A free atomic $P$ term with spin 1 has three spin–orbit levels, $J=0,1,2$, spread over $3\lambda$ for $\lambda>0$. Now let the orbital triplet distort its surroundings along a pair of $e$ vibrations of quantum $\hbar\omega$, gaining the energy $E_{JT}=g\hbar\omega$. To first order the free-atom pattern carries over, only smaller: the width becomes $3\lambda e^{-3g/2}$, because spin–orbit coupling must connect vibrational ground states centred at different distortions. The map shows how much of the total width this formula misses once the second order in $\lambda$ is included.

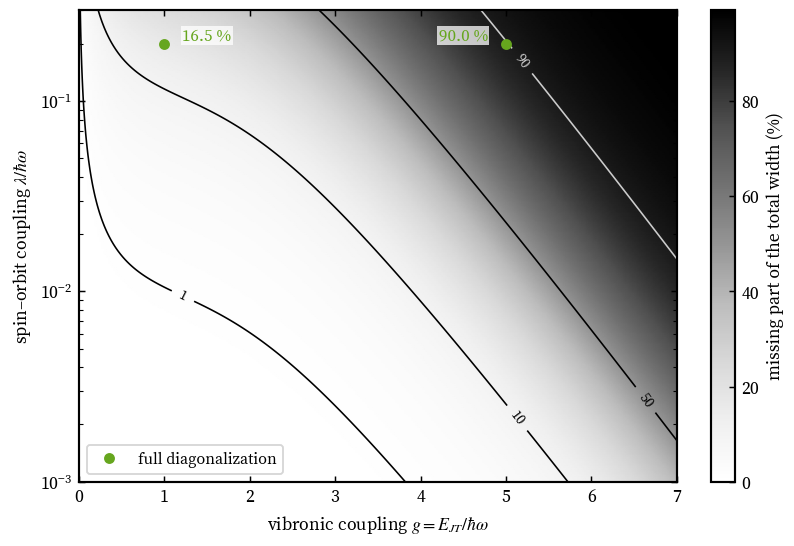

The left edge is the free-atom limit, where nothing is missing. For a tolerance of 10 %, stay below the line marked 10. Up to $g=2$, any $\lambda/\hbar\omega$ below about 0.06 is safe. At $g=4$ the ceiling is only about 0.009.

What changes is the balance between the two orders. As $g$ grows at fixed $\lambda$ and $\hbar\omega$, the first-order width collapses exponentially. In second order, however, the system can make a virtual visit to another orbital's well and return to its own. This needs no overlap between different ground states, so at strong coupling its contribution, about $\lambda^2/(3E_{JT})$, falls only as $1/g$. The simple formula fails there because its own term dies away faster. At fixed tolerance, the permitted $\lambda/\hbar\omega$ should therefore scale roughly as $g\,e^{-3g/2}$.

Test this on the 10 % line. Read the value $g_1$ at which it meets the bottom edge, and insert it in

$$\frac{g_1}{4}\,e^{-3(g_1-4)/2}.$$

The result is close to $1/9$, matching the drop of the ceiling from 0.009 to 0.001.

The green points come from diagonalizing the full model, without perturbation theory. The right-hand one falls on the contour that carries its own value, so the map holds even where the first-order formula has failed.

These ranges apply to an isolated, unstrained triplet. In a real ion, mixing with other electronic terms can add a further splitting that the distortion does not quench.